\section*{Melting current of a line cell with substrate loss: the assumption of constant resistivity}

\subsection*{Statement}

A line of length $L$ and uniform cross-section $A$ carries a steady current $I$. The coordinate $x$ runs along the line from its centre, so the ends lie at $x=\pm L/2$. The premises are:
\begin{itemize}
\item the temperature $T(x)$ is uniform over each cross-section, and the line is solid;
\item the thermal conductivity $k$ is constant;
\item the substrate removes the heat $g\,(T-T_0)$ per unit length, with constant $g$;
\item both ends are held at $T_0$;
\item Joule heat in the line is the sole heat source, and thermoelectric heat is left out;
\item the resistivity has the constant value $\rho_0$.
\end{itemize}
The melting current $I_m$ is the current at which the hottest point reaches the melting temperature $T_m=T_0+\Delta T$. With
\begin{equation}
m=\sqrt{\frac{g}{kA}},\qquad u=\frac{mL}{2},\qquad f(u)=1-\frac{1}{\cosh u},
\end{equation}
the temperature profile and the melting current, written $I_0$ for constant resistivity, are
\begin{equation}
T-T_0=\frac{I^2\rho_0}{Ag}\left(1-\frac{\cosh mx}{\cosh u}\right),\qquad
I_0^2=\frac{A\,g\,\Delta T}{\rho_0\,f(u)} .
\label{eq:base}
\end{equation}

The last premise is now dropped. Let the resistivity be linear in temperature,
\begin{equation}
\rho(T)=\rho_0\,[1+\beta\,(T-T_0)],
\label{eq:rho}
\end{equation}
so that $\rho_0$ is the value at $T_0$. The first correction to the melting current is
\begin{equation}
I_m=I_0\left[1-\tfrac12\,C(u)\,\beta\Delta T+O(\beta^2)\right],
\label{eq:first}
\end{equation}
\begin{equation}
C(u)=\frac{\cosh u}{\cosh u-1}-\frac{u\,\sinh u}{2(\cosh u-1)^2}.
\label{eq:C}
\end{equation}
The factor $C$ tends to $5/6$ for $u\to0$ and to $1$ for $u\to\infty$. For a resistivity that rises with temperature, with $0<\beta\Delta T<u^2/2$, the melting current also obeys the bounds
\begin{equation}
\frac{I_0}{\sqrt{1+C(u)\,\beta\Delta T}}<I_m<I_0 .
\label{eq:bounds}
\end{equation}

\subsection*{Where the assumption enters}

Write $\theta=T-T_0$. The current is the same in every cross-section, so the Joule heat per unit length is $I^2\rho/A$. The steady heat balance of a line element is
\begin{equation}
kA\,\frac{d^2\theta}{dx^2}-g\,\theta+\frac{I^2\rho}{A}=0,\qquad \theta(\pm L/2)=0 .
\label{eq:heat}
\end{equation}
With $\rho=\rho_0$ the source is the same at every $x$. The constant $I^2\rho_0/(Ag)$ is then a particular solution. Adding the even homogeneous solution $\cosh mx$, with its coefficient fixed by the ends, gives the profile in \eqref{eq:base}. Since $\cosh mx$ is smallest at $x=0$, the centre is hottest. Setting its temperature rise to $\Delta T$ gives $I_0$.

The assumption therefore does two things. It sets the strength of the source, and it makes the shape of the profile independent of the current. With \eqref{eq:rho} both change: hot sections receive a different heat input from cold ones, and the shape depends on $I$.

\subsection*{A relation for the centre temperature}

Use the scaled coordinate $y=mx$ and the temperature $q=I^2\rho_0/(Ag)$. Equation \eqref{eq:heat} becomes
\begin{equation}
\theta''-\theta+q\,(1+\beta\theta)=0,\qquad \theta'(0)=0,\quad \theta(u)=0,
\label{eq:scaled}
\end{equation}
where primes denote derivatives with respect to $y$ and the symmetric profile is described on $0\le y\le u$. For any smooth $\theta$,
\begin{equation}
\frac{d}{dy}\left[\sinh(u-y)\,\theta'+\cosh(u-y)\,\theta\right]=\sinh(u-y)\,(\theta''-\theta).
\end{equation}
Integration from $0$ to $u$ with the two boundary conditions leaves $-\theta(0)\cosh u$ on the left. Inserting \eqref{eq:scaled} on the right gives
\begin{equation}
\theta(0)\cosh u=q\int_0^u\sinh(u-y)\,(1+\beta\theta)\,dy .
\end{equation}
The weight integrates to $\cosh u-1$. Define the weighted mean
\begin{equation}
\langle h\rangle=\frac{1}{\cosh u-1}\int_0^u\sinh(u-y)\,h(y)\,dy .
\end{equation}
The centre temperature then satisfies
\begin{equation}
\theta(0)=q\,f(u)\,\bigl[1+\beta\langle\theta\rangle\bigr].
\label{eq:centre}
\end{equation}
At melting $\theta(0)=\Delta T$, and therefore
\begin{equation}
I_m^2=\frac{I_0^2}{1+\beta\langle\theta\rangle}.
\label{eq:mean}
\end{equation}
No expansion in $\beta$ has been made. The constant-resistivity formula keeps its form if $\rho_0$ is replaced by the weighted mean resistivity. The weight is largest at the centre and falls to zero at the ends, where heat leaves into the electrodes before it can raise the centre temperature.

\subsection*{The first correction}

The mean in \eqref{eq:mean} is multiplied by $\beta$. To first order it can thus be evaluated with the constant-resistivity profile, scaled to the centre value $\Delta T$:
\begin{equation}
\theta=\Delta T\,P_1(y)+O(\beta),\qquad P_1(y)=\frac{\cosh u-\cosh y}{\cosh u-1}.
\end{equation}
The required integral follows from $2\sinh(u-y)\cosh y=\sinh u+\sinh(u-2y)$, whose second term integrates to zero over $0\le y\le u$:
\begin{equation}
\int_0^u\sinh(u-y)\,(\cosh u-\cosh y)\,dy=\cosh u\,(\cosh u-1)-\frac{u}{2}\sinh u .
\end{equation}
Division by $(\cosh u-1)^2$ gives $\langle P_1\rangle=C(u)$ as in \eqref{eq:C}. Hence $I_m^2=I_0^2[1-C\beta\Delta T+O(\beta^2)]$, and the square root is \eqref{eq:first}.

For the limits of $C$, put $y=ut$. As $u\to0$, the normalised weight tends to $2(1-t)$ and $P_1$ to $1-t^2$, so
\begin{equation}
C\to2\int_0^1(1-t)(1-t^2)\,dt=\frac56 .
\end{equation}
As $u\to\infty$, the first term of \eqref{eq:C} tends to $1$ and the second to $0$. A long line has a flat central part at nearly one temperature, and the resistivity there fixes the current. In a short line the weighted mean includes the colder flanks.

Equation \eqref{eq:mean} also shows which constant resistivity to insert in \eqref{eq:base}. The value at $T_0+C\Delta T$ removes the first-order error. The value at $T_0$ leaves the relative current error $C\beta\Delta T/2$ to that order, and the value at $T_m$ leaves $-(1-C)\beta\Delta T/2$.

\subsection*{Closed form and proof of the bounds}

Take $\beta>0$ and $0<\beta q<1$, and set $s=\sqrt{1-\beta q}$. Equation \eqref{eq:scaled} is then linear with constant coefficients, and its solution is
\begin{equation}
\theta=\frac{q}{s^2}\left(1-\frac{\cosh sy}{\cosh su}\right),\qquad
\theta(0)=\frac{q}{s^2}\,f(su).
\label{eq:closed}
\end{equation}
The centre is again hottest. To see that its temperature rises with $q$, differentiate:
\begin{equation}
\frac{d}{d(s^2)}\left[\frac{f(su)}{s^2}\right]=-\frac{f(su)^2\,C(su)}{s^4}<0 .
\end{equation}
The sign follows because $C$ is the mean of a positive function with a positive weight. As $q$ grows, $s^2$ falls, so both factors of $\theta(0)$ grow. The centre temperature rise thus climbs from $0$ at $q=0$ towards $u^2/(2\beta)$ at $\beta q\to1$. It passes $\Delta T$ once in this range if $\beta\Delta T<u^2/2$, which is the condition stated with \eqref{eq:bounds}.

At melting, \eqref{eq:closed} has the form $\theta=\Delta T\,P_s(y)$ with
\begin{equation}
1-P_s(y)=\frac{\cosh sy-1}{\cosh su-1}=\frac{\sinh^2(sy/2)}{\sinh^2(su/2)} .
\end{equation}
The logarithmic derivative of the right-hand side with respect to $s$ is
\begin{equation}
y\coth\frac{sy}{2}-u\coth\frac{su}{2},
\end{equation}
which is negative for $0<y<u$, because $z\coth z$ increases for $z>0$. Thus $P_s$ increases with $s$. Since $s<1$, it follows that $P_s<P_1$ inside the line and $0<\langle\theta\rangle<C\Delta T$. Inserting this in \eqref{eq:mean} proves \eqref{eq:bounds}.

\subsection*{Size in a doped SbTe line on thermal SiO$_2$}

The model cell is a doped SbTe line 200 nm long, 50 nm wide and 20 nm thick on thermal SiO$_2$, with $T_0$ = 300 K. The material and loss parameters are assumed:
\begin{itemize}
\item melting temperature $T_m$ = 850 K;
\item thermal conductivity $k$ = 5 W/(m\,K);
\item substrate loss $g$ = 1.5 W/(m\,K);
\item resistivity at $T_0$, $\rho_0$ = 0.0004 $\Omega$\,cm;
\item relative rise of resistivity up to melting, $\beta\Delta T$ = 0.22.
\end{itemize}
The currents and corrections below are results of this model.

The thermal decay length $1/m$ is 57.7 nm, which gives $u$ = 1.73 and $C$ = 0.876. The condition $\beta\Delta T<u^2/2$ is met. Four evaluations of the melting current are:

\begin{center}
\begin{tabular}{lc}
Evaluation & $I_m$ (mA)\\
\hline
constant resistivity, value at $T_0$ & 0.5603\\
with the first correction, \eqref{eq:first} & 0.5064\\
constant resistivity, value at $T_0+C\Delta T$ & 0.5131\\
closed form, \eqref{eq:closed} & 0.5133
\end{tabular}
\end{center}

The first correction lowers the melting current by 9.63 \%. The closed form gives a reduction of 8.39 \%, so the first-order term overstates the change in this cell. Reading the resistivity at $T_0+C\Delta T$ = 782 K leaves the current 0.047 \% below the closed form. This is the lower bound in \eqref{eq:bounds}.

$\beta\Delta T$ is varied in the plot of $I_m/I_0$, with $u$ held at the cell's value of 1.73. The first correction falls increasingly below the closed form as $\beta\Delta T$ grows. The constant-resistivity formula with the value at $T_0+C\Delta T$ stays close to the closed form over the whole plotted range.

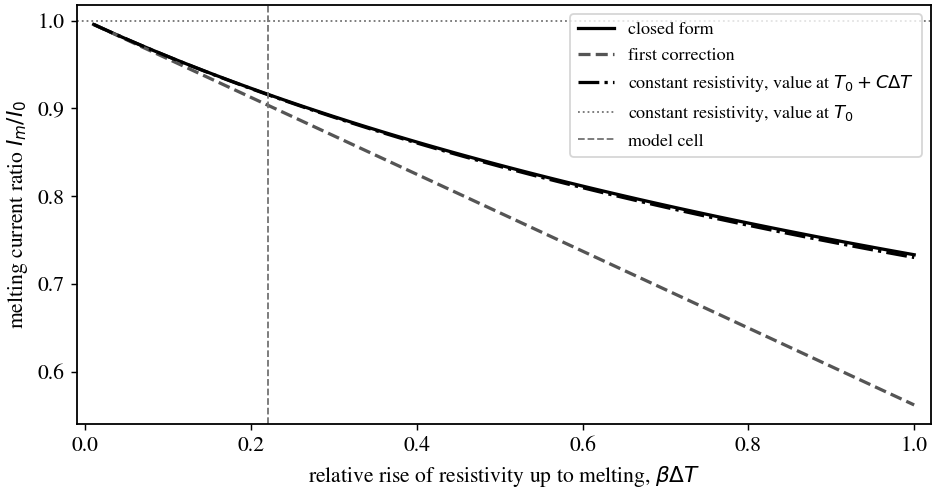

The next table keeps the cross-section and all assumed parameters and changes the length. The last two columns give the reduction of $I_m$ relative to $I_0$ for the same length.

\begin{center}
\begin{tabular}{ccccc}
$L$ (nm) & $u$ & $C$ & first order (\%) & closed form (\%)\\
\hline
100 & 0.866 & 0.845 & 9.30 & 8.14\\
200 & 1.73 & 0.876 & 9.63 & 8.39\\
400 & 3.46 & 0.944 & 10.4 & 8.95
\end{tabular}
\end{center}

Across these three lengths $C$ rises with $L$, and so does the first correction. If the resistivity fell with temperature by the same relative amount, $\beta\Delta T$ would change sign. The first correction would then raise the melting current by the percentage listed in the first-order column.